Dear colleague,

The mean island potential of a Cooper-pair box follows from the partition function of a charged particle on a ring threaded by magnetic flux. I derive that partition function as a sum over winding numbers, obtain from it the spectrum and the persistent current, and then carry the result over to a model of your aluminium box.

\paragraph{Premises.}
One spinless, nonrelativistic particle of mass $M$ and charge $q$, of either sign, moves on a circle of radius $R$. The circumference is $L=2\pi R$ and the moment of inertia is $I=MR^2$. No scalar potential acts along the circle. The angle $\theta$ increases counterclockwise about the $z$ axis, and the flux $\Phi$ through the circle is positive along $+z$. The flux is static and imposed from outside; the ring has no self-inductance. I use SI units and the gauge in which the vector potential on the ring is tangential, with the constant value $\Phi/L$. Wave functions are $2\pi$-periodic in $\theta$. The particle is in canonical equilibrium at a temperature $T>0$: with $\beta=1/k_BT$ its state is $e^{-\beta H}/Z$, where $H$ is the Hamiltonian of the ring alone and $Z=\mathrm{Tr}\,e^{-\beta H}$.

The magnetic coupling $q\mathbf{A}\cdot\mathbf{v}$ equals $q(\Phi/L)R\dot\theta=q\Phi\dot\theta/2\pi$, so the Lagrangian is
\begin{equation}\label{eq:lag}
\mathcal{L}=\frac{I}{2}\dot\theta^2+\hbar\alpha\dot\theta,
\qquad \alpha=\frac{q\Phi}{h}.
\end{equation}
The second term is a total time derivative and drops out of the equation of motion, but it shifts the canonical momentum to $p=I\dot\theta+\hbar\alpha$. The Legendre transform gives $H=p\dot\theta-\mathcal{L}=(p-\hbar\alpha)^2/2I$, and with $p=-i\hbar\,\partial_\theta$ this becomes
\begin{equation}\label{eq:ham}
H=\varepsilon\,(-i\partial_\theta-\alpha)^2,
\qquad \varepsilon=\frac{\hbar^2}{2I}.
\end{equation}
The temperature then enters $Z$ through the number $b=\beta\varepsilon$. Define the thermal wavelength $\lambda=h/\sqrt{2\pi Mk_BT}$. Since $\lambda^2=2\pi\hbar^2\beta/M$ and $L^2=4\pi^2I/M$, we have
\begin{equation}\label{eq:w}
\frac{L^2}{\lambda^2}=\frac{\pi}{b},
\qquad w\equiv e^{-\pi L^2/\lambda^2}=e^{-\pi^2/b}.
\end{equation}
The parameter $w$ lies between 0 and 1 and decreases as the temperature rises.

\paragraph{The unrolled ring.}
First let the angle run over the whole real line, call it $x$, and keep the differential operator \eqref{eq:ham}. Its eigenfunctions are the plane waves $e^{ikx}$ with any real $k$, and the eigenvalues are $\varepsilon(k-\alpha)^2$. The kernel of $e^{-\beta H}$ between two points a distance $x$ apart is therefore
\begin{equation}\label{eq:line}
K_b(x)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{ikx-b(k-\alpha)^2}
=e^{i\alpha x}G_b(x),
\qquad G_b(x)=\frac{e^{-x^2/4b}}{\sqrt{4\pi b}}.
\end{equation}
To do the integral, put $k=\alpha+k'$, which pulls out $e^{i\alpha x}$, and complete the square: $-bk'^2+ik'x=-b(k'-ix/2b)^2-x^2/4b$. The remaining Gaussian integral equals $\sqrt{\pi/b}$. The function $G_b$ is a normalised Gaussian of variance $2b$.

Now write $e^{-\beta H}$ as a product of $P$ equal factors and insert a complete set of positions between neighbours:
\begin{equation}\label{eq:slices}
K_b(x_P-x_0)=\int dx_1\cdots dx_{P-1}\prod_{j=1}^{P}
e^{i\alpha(x_j-x_{j-1})}\,G_{b/P}(x_j-x_{j-1}).
\end{equation}
The variances of the $P$ Gaussians add to $2b$ under convolution, so \eqref{eq:slices} reproduces \eqref{eq:line} for every $P$. Let $u=j/P$ be the imaginary time in units of $\hbar\beta$. The limit $P\to\infty$ defines the path integral
\begin{equation}\label{eq:path}
K_b=\int\mathcal{D}x\,\exp\left[-\frac{1}{4b}\int_0^1\Big(\frac{dx}{du}\Big)^2du
+i\alpha\int_0^1\frac{dx}{du}\,du\right].
\end{equation}
The exponents of the phases in \eqref{eq:slices} add up to $i\alpha(x_P-x_0)$. All paths with the same end points on the line thus carry the same flux phase, whatever they do in between.

\paragraph{Winding classes.}
A wave function on the ring is a periodic function $\psi$ on the line. The integral $\int_{-\infty}^{\infty}K_b(\theta-x)\psi(x)\,dx$ is periodic in $\theta$, obeys the equation $\partial_\beta f=-Hf$, and tends to $\psi$ as $\beta\to0$. These conditions define $e^{-\beta H}\psi$ on the ring. Cut the line into intervals of length $2\pi$ by writing $x=\theta'-2\pi n$, with $0\le\theta'<2\pi$ and integer $n$. Because $\psi(x)=\psi(\theta')$, the integral becomes $\int_0^{2\pi}\rho(\theta,\theta')\psi(\theta')\,d\theta'$, with the ring kernel
\begin{equation}\label{eq:images}
\rho(\theta,\theta')=\sum_{n=-\infty}^{\infty}K_b(\theta-\theta'+2\pi n).
\end{equation}
The Gaussian decay of $G_b$ makes this series and its derivatives converge absolutely and uniformly, so we may integrate and differentiate term by term.

The trace requires $\theta=\theta'$. Term $n$ then collects the paths that advance by $2\pi n$ on the line. On the ring these are closed paths with $n$ net turns, counterclockwise for positive $n$. An integer cannot change under a continuous deformation of the path, so $n$ labels separate classes. By \eqref{eq:path}, every path of class $n$ carries the Aharonov--Bohm phase $e^{2\pi in\alpha}=e^{inq\Phi/\hbar}$.

To find the weight of a class, split each of its paths into a uniform rotation and a fluctuation:
\begin{equation}\label{eq:split}
x(u)=\theta+2\pi nu+y(u),\qquad y(0)=y(1)=0.
\end{equation}
The cross term in the kinetic integral is proportional to $y(1)-y(0)$ and vanishes. The rotation contributes $(2\pi n)^2/4b=\pi^2n^2/b$ to the action, and hence the factor $w^{n^2}$. The integral over $y$ is the same for all $n$ and equals $G_b(0)$. Integrating over the starting point $\theta$ supplies $2\pi$, and $2\pi G_b(0)=\sqrt{\pi/b}=L/\lambda$. Thus $Z=(L/\lambda)\sum_n w^{n^2}e^{2\pi in\alpha}$, and pairing $n$ with $-n$ gives the partition function
\begin{equation}\label{eq:Z}
Z=\frac{L}{\lambda}\left[1+2\sum_{n=1}^{\infty}\cos(2\pi n\alpha)\,
e^{-\pi n^2L^2/\lambda^2}\right].
\end{equation}
It is even in $\alpha$ and has period 1, which is the period $h/|q|$ in flux. The term $n=0$ is the classical partition function $h^{-1}\int d\theta\,dp\,e^{-\beta H}=L/\lambda$, from which a shift of $p$ removes the flux. The whole flux dependence comes from paths that wind around the ring.

\paragraph{The spectrum.}
Apply $e^{-\beta H}$ to $e^{im\theta}$, with integer $m$. In the integral over the line, change the variable from $x$ to $\theta-x$ and invert the Fourier transform \eqref{eq:line}:
\begin{equation}\label{eq:eigen}
\int_{-\infty}^{\infty}K_b(\theta-x)\,e^{imx}dx
=e^{im\theta}\int_{-\infty}^{\infty}K_b(x)\,e^{-imx}dx
=e^{-b(m-\alpha)^2}e^{im\theta}.
\end{equation}
The functions $e^{im\theta}$ are complete on the ring, so we have all the levels and a second form of the trace:
\begin{equation}\label{eq:levels}
E_m=\frac{\hbar^2(m-\alpha)^2}{2I},
\qquad Z=\sum_{m=-\infty}^{\infty}e^{-b(m-\alpha)^2}.
\end{equation}
The equality of \eqref{eq:Z} and \eqref{eq:levels} is the Poisson summation formula for a Gaussian, obtained here by taking one trace in two bases. The coefficient of the squared index in the exponent is $b$ in the level sum and $\pi^2/b$ in the winding sum. The winding sum therefore falls off faster when $b<\pi$, that is, when $L>\lambda$.

\paragraph{The persistent current.}
I count the current as positive counterclockwise. It is the charge times the number of revolutions per unit time, so its operator is
\begin{equation}\label{eq:Jop}
\hat J=\frac{q\dot\theta}{2\pi}=\frac{q(p-\hbar\alpha)}{2\pi I}
=-\frac{\partial H}{\partial\Phi},
\end{equation}
where the last step uses $\partial\alpha/\partial\Phi=q/h$. The cyclic property of the trace gives $\partial_\Phi Z=-\beta\,\mathrm{Tr}(e^{-\beta H}\partial_\Phi H)$, whether or not $\partial_\Phi H$ commutes with $H$. The thermal mean of the current is then
\begin{equation}\label{eq:Jdef}
J=\frac{qk_BT}{h}\,\frac{\partial\ln Z}{\partial\alpha}
=\frac{2q\varepsilon}{h}\,\langle m-\alpha\rangle,
\end{equation}
with the average taken over the levels \eqref{eq:levels}. The equilibrium state commutes with $H$, so this current is constant in time: it is the persistent current. Inserting \eqref{eq:Z}, whose prefactor does not depend on $\alpha$, we find at any temperature
\begin{equation}\label{eq:J}
J=-\frac{4\pi qk_BT}{h}\,
\frac{\sum_{n\ge1}n\,w^{n^2}\sin(2\pi n\alpha)}
{1+2\sum_{n\ge1}w^{n^2}\cos(2\pi n\alpha)}.
\end{equation}
The current is odd and periodic in $\alpha$, and it vanishes at integer and half-integer $\alpha$.

At high temperature $w\to0$, and the classes $n=\pm1$ give the leading term:
\begin{equation}\label{eq:high}
J=-\frac{4\pi qk_BT}{h}\,\sin(2\pi\alpha)\,e^{-\pi L^2/\lambda^2}\,(1+\delta).
\end{equation}
To bound the relative correction $\delta$, write the numerator of the fraction in \eqref{eq:J} as $w\sin(2\pi\alpha)(1+\eta)$ and its denominator as $1+\xi$, so that $\delta=(\eta-\xi)/(1+\xi)$. A cosine is at most 1 in magnitude, and $|\sin nz|\le n|\sin z|$ for real $z$. Hence $|\xi|\le\sigma_0$ and $|\eta|\le\sigma_1$, where
\begin{equation}\label{eq:bound}
\sigma_0=2\sum_{n\ge1}w^{n^2},\qquad
\sigma_1=\sum_{n\ge2}n^2w^{n^2-1},\qquad
|\delta|\le\frac{\sigma_0+\sigma_1}{1-\sigma_0}.
\end{equation}
The last inequality holds at every flux provided $\sigma_0<1$. Expanding in $w$ gives $\delta=-2w\cos(2\pi\alpha)+O(w^2)$. At $\alpha=1/4$ the cosines of odd $n$ and the sines of even $n$ vanish, which leaves $\delta=2w^4+O(w^8)$. For small flux, $q\sin(2\pi\alpha)$ has the sign of $q^2\Phi$, so the current \eqref{eq:high} opposes the applied flux for either sign of the charge.

The low-temperature limit follows from the second form in \eqref{eq:Jdef}. For $|\alpha|<1/2$ the level $m=0$ lies below all others, so $J\to-2q\varepsilon\alpha/h$ as $b\to\infty$. Repeated with period 1, this is a sawtooth, which heating turns into the sinusoid \eqref{eq:high}.

\paragraph{Your box as a ring.}
I model the box as a superconducting island joined to a grounded superconducting reservoir by a tunnel junction of capacitance $C_J$, and coupled through a capacitance $C_g$ to a gate at the fixed potential $V_g$. As premises of the model, the island holds no unpaired electrons, its states are labelled by the integer number $N$ of excess pairs, its parameters do not depend on temperature, and it is in canonical equilibrium. From here on $e>0$ denotes the elementary charge, so the island charge is $Q=-2eN$.

If $V$ is the island potential, the two capacitors hold $Q=C_JV+C_g(V-V_g)$. Solving for $V$ gives
\begin{equation}\label{eq:V}
V=\frac{Q+C_gV_g}{C}=-\frac{2e}{C}(N-n_g),
\qquad C=C_J+C_g,\qquad n_g=\frac{C_gV_g}{2e}.
\end{equation}
The offset charge $n_g$ is thus counted in pairs. Moving a charge $dQ$ from the reservoir to the island at fixed $V_g$ costs the work $V\,dQ$. Integration gives the energy $\frac{1}{2}(Q+C_gV_g)^2/C$, apart from a term independent of $N$, which cancels from thermal averages and which I drop.

Let the junction transfer one pair at a time, with the matrix element $-E_J/2$ between $N$ and $N\pm1$. Represent the state $N$ by $\exp(iN\varphi)/\sqrt{2\pi}$. Since $N$ is an integer, the phase $\varphi$ is an angle; $N$ acts as $-i\partial_\varphi$, and $\exp(\pm i\varphi)$ changes $N$ by $\pm1$. The Hamiltonian is
\begin{equation}\label{eq:box}
H_{\rm box}=4E_C(-i\partial_\varphi-n_g)^2-E_J\cos\varphi,
\qquad E_C=\frac{1}{2}\,\frac{e^2}{C}.
\end{equation}
For $E_J=0$ this is \eqref{eq:ham} with $\theta\to\varphi$, $m\to N$, $\alpha\to n_g$ and $\varepsilon\to4E_C$. The parameters of the winding sum become
\begin{equation}\label{eq:map}
b=\frac{4E_C}{k_BT},\qquad w=\exp(-T/T_0),
\qquad T_0=\frac{2e^2}{\pi^2k_BC}.
\end{equation}
For any $E_J$, differentiating \eqref{eq:box} gives $\partial H_{\rm box}/\partial n_g=-8E_C(N-n_g)$, so by \eqref{eq:V} the island potential is $V=\frac{1}{2e}\,\partial H_{\rm box}/\partial n_g$. The trace identity that led to \eqref{eq:Jdef} now yields
\begin{equation}\label{eq:Vmean}
\langle V\rangle=-\frac{k_BT}{2e}\,\frac{\partial\ln Z}{\partial n_g}.
\end{equation}
The island potential is therefore the counterpart of the persistent current, with $q/h$ replaced by $-1/2e$. In the limit $E_J\to0$, Eq.~\eqref{eq:high} becomes
\begin{equation}\label{eq:Vhigh}
\langle V\rangle=V_0\sin(2\pi n_g)\,(1+\delta),
\qquad V_0=\frac{2\pi k_BT}{e}\exp(-T/T_0),
\end{equation}
with the bound \eqref{eq:bound} on $\delta$. The period in gate voltage, $2e/C_g$, gives you the gate capacitance. The logarithm of $V_0/T$ is linear in $T$ with slope $-1/T_0$, which gives you the total capacitance.

\paragraph{Finite Josephson coupling.}
Put $g=\beta E_J$. By the Trotter product formula, the Josephson term multiplies slice $j$ of \eqref{eq:slices} by $\exp(g\cos\varphi_j/P)$ as $P\to\infty$. This factor is periodic in the phase and independent of $n_g$, so the winding classes and their phases survive:
\begin{equation}\label{eq:Zn}
Z=\sum_nZ_n\exp(2\pi in\,n_g),\qquad
Z_n=\sqrt{\frac{\pi}{b}}\;w^{n^2}
\left\langle\exp\left(g\int_0^1\cos\varphi(u)\,du\right)\right\rangle_n.
\end{equation}
The average runs over the paths $\varphi(u)=\varphi_0+2\pi nu+y(u)$ of \eqref{eq:split}, with $\varphi_0$ uniform on the circle and $y$ distributed with the normalised Gaussian weight. The reflection $\varphi\to-\varphi$ shows that $Z_{-n}=Z_n$. With $r_n=Z_n/Z_0$, Eq.~\eqref{eq:Vmean} gives
\begin{equation}\label{eq:Vfull}
\langle V\rangle=\frac{2\pi k_BT}{e}\,
\frac{\sum_{n\ge1}n\,r_n\sin(2\pi n\,n_g)}
{1+2\sum_{n\ge1}r_n\cos(2\pi n\,n_g)}.
\end{equation}

Expand the average in powers of $g$. The shift $\varphi_0\to\varphi_0+\pi$ reverses the sign of the cosine, so the odd orders vanish. The second order is $g^2/2$ times the double integral of $\langle\cos\varphi(u)\cos\varphi(u')\rangle_n$, and the average over $\varphi_0$ turns this product into $\frac12\cos[\varphi(u)-\varphi(u')]$. For $s=u-u'>0$ the phase difference is $2\pi ns+\Delta$, where $\Delta=y(u)-y(u')$. The fluctuation changes by $\Delta$ over an interval $s$ and by $-\Delta$ over the remaining $1-s$. Its distribution is thus proportional to $G_{bs}(\Delta)\,G_{b(1-s)}(-\Delta)$, a Gaussian of zero mean and variance $2bs(1-s)$. Averaging the cosine over this Gaussian gives
\begin{equation}\label{eq:fn}
f_n(s)=\langle\cos(2\pi ns+\Delta)\rangle=\cos(2\pi ns)\exp[-bs(1-s)].
\end{equation}
The double integral of $f_n(|u-u'|)$ over the unit square is $2\int_0^1(1-s)f_n(s)\,ds$, which equals $\int_0^1f_n(s)\,ds$ because $f_n(1-s)=f_n(s)$. Hence
\begin{equation}\label{eq:second}
Z_n=\sqrt{\frac{\pi}{b}}\;w^{n^2}\left[1+\frac{g^2}{4}A_n+\kappa_n\right],
\qquad A_n=\int_0^1f_n(s)\,ds.
\end{equation}
The remainder $\kappa_n$ contains the even powers, from the fourth on, of a real integral of magnitude at most 1, so $0\le\kappa_n\le\cosh g-1-g^2/2$. For the first harmonic we obtain
\begin{equation}\label{eq:r1}
r_1=w\left[1-\frac{g^2}{4}(A_0-A_1)+O(g^4)\right].
\end{equation}
The integrand of $A_0-A_1$ contains the nonnegative factor $1-\cos2\pi s$, so at this order the Josephson coupling lowers $r_1$.

\paragraph{A numerical illustration.}
For your aluminium box I assume the model parameters $C=10$~fF and $E_J=3~\mu$eV; the results below belong to this model and are not properties of aluminium. At $T=120$~mK we have $k_BT=10.3~\mu$eV, to be compared with $E_C=8.01~\mu$eV. Equation~\eqref{eq:map} gives $b=3.10$, $T_0=37.7$~mK and $w=0.0414$, and the equivalent ring has $L/\lambda=1.01$. The amplitude in \eqref{eq:Vhigh} is $V_0=2.69~\mu$V. The Josephson parameter is $g=0.290$, the first two integrals in \eqref{eq:second} are $A_0=0.613$ and $A_1=0.0996$, and the bound on $\kappa_n$ is 0.030 per cent of the leading term.

The sawtooth of the cold island shrinks and rounds into a sinusoid as the temperature rises. The figure shows this over one period of $n_g$, with $\langle V\rangle$ from \eqref{eq:Vfull} for $E_J=0$ and $C=10$~fF at $T=20$, 60 and 120~mK, together with the limit $T\to0$. The leading term $V_0\sin(2\pi n_g)$ nearly coincides with the full sum at 120~mK, whereas at 60~mK the extrema of the full sum lie visibly closer to $n_g=1/2$.

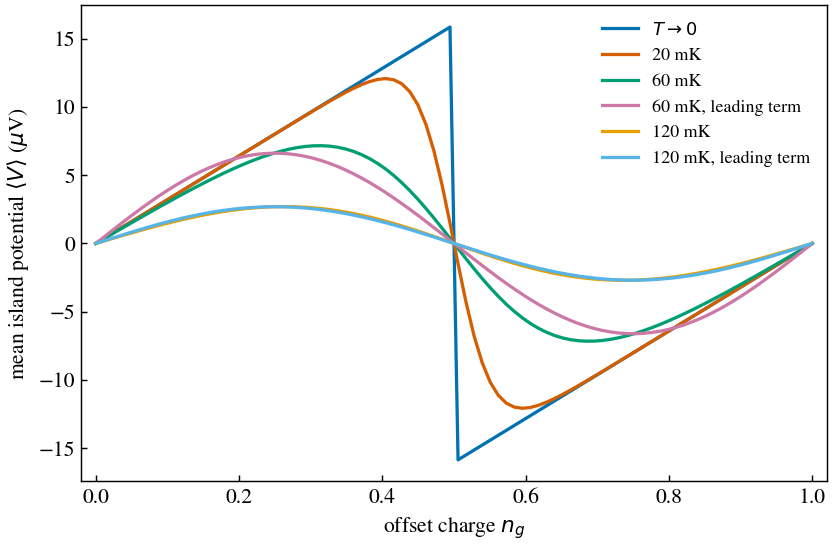

The table lists $\langle V\rangle$ in $\mu$V. Column (a) is the leading term $V_0\sin(2\pi n_g)$. Column (b) is \eqref{eq:Vfull} for $E_J=0$, where $r_n=w^{n^2}$. Column (c) is \eqref{eq:Vfull} with the weights \eqref{eq:second} and $\kappa_n$ omitted; both (b) and (c) keep $|n|\le3$. Column (d) is \eqref{eq:Vmean} with $Z$ computed from the eigenvalues of \eqref{eq:box} in the charge states $|N|\le5$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n_g$ & (a) & (b) & (c) & (d)\\
\hline
$1/8$ & 1.901 & 1.796 & 1.778 & 1.778\\
$1/4$ & 2.688 & 2.688 & 2.660 & 2.660\\
$3/8$ & 1.901 & 2.019 & 1.996 & 1.996\\
\hline
\end{tabular}
\end{center}

Column (b) lies 5.5 per cent below (a) at $n_g=1/8$ and 6.2 per cent above it at $n_g=3/8$, both within the bound of 9.1 per cent from \eqref{eq:bound}. At $n_g=1/4$ their relative difference reduces to $2w^4$ at leading order. Columns (c) and (d), one from winding paths and the other from charge states, have a largest relative difference of 0.0045 per cent. At $n_g=1/4$ the Josephson coupling lowers the potential by 1.07 per cent, against 1.08 per cent from \eqref{eq:r1}, so the island of your model box sits at 2.66 $\mu$V where the flux-threaded ring gives 2.69 $\mu$V.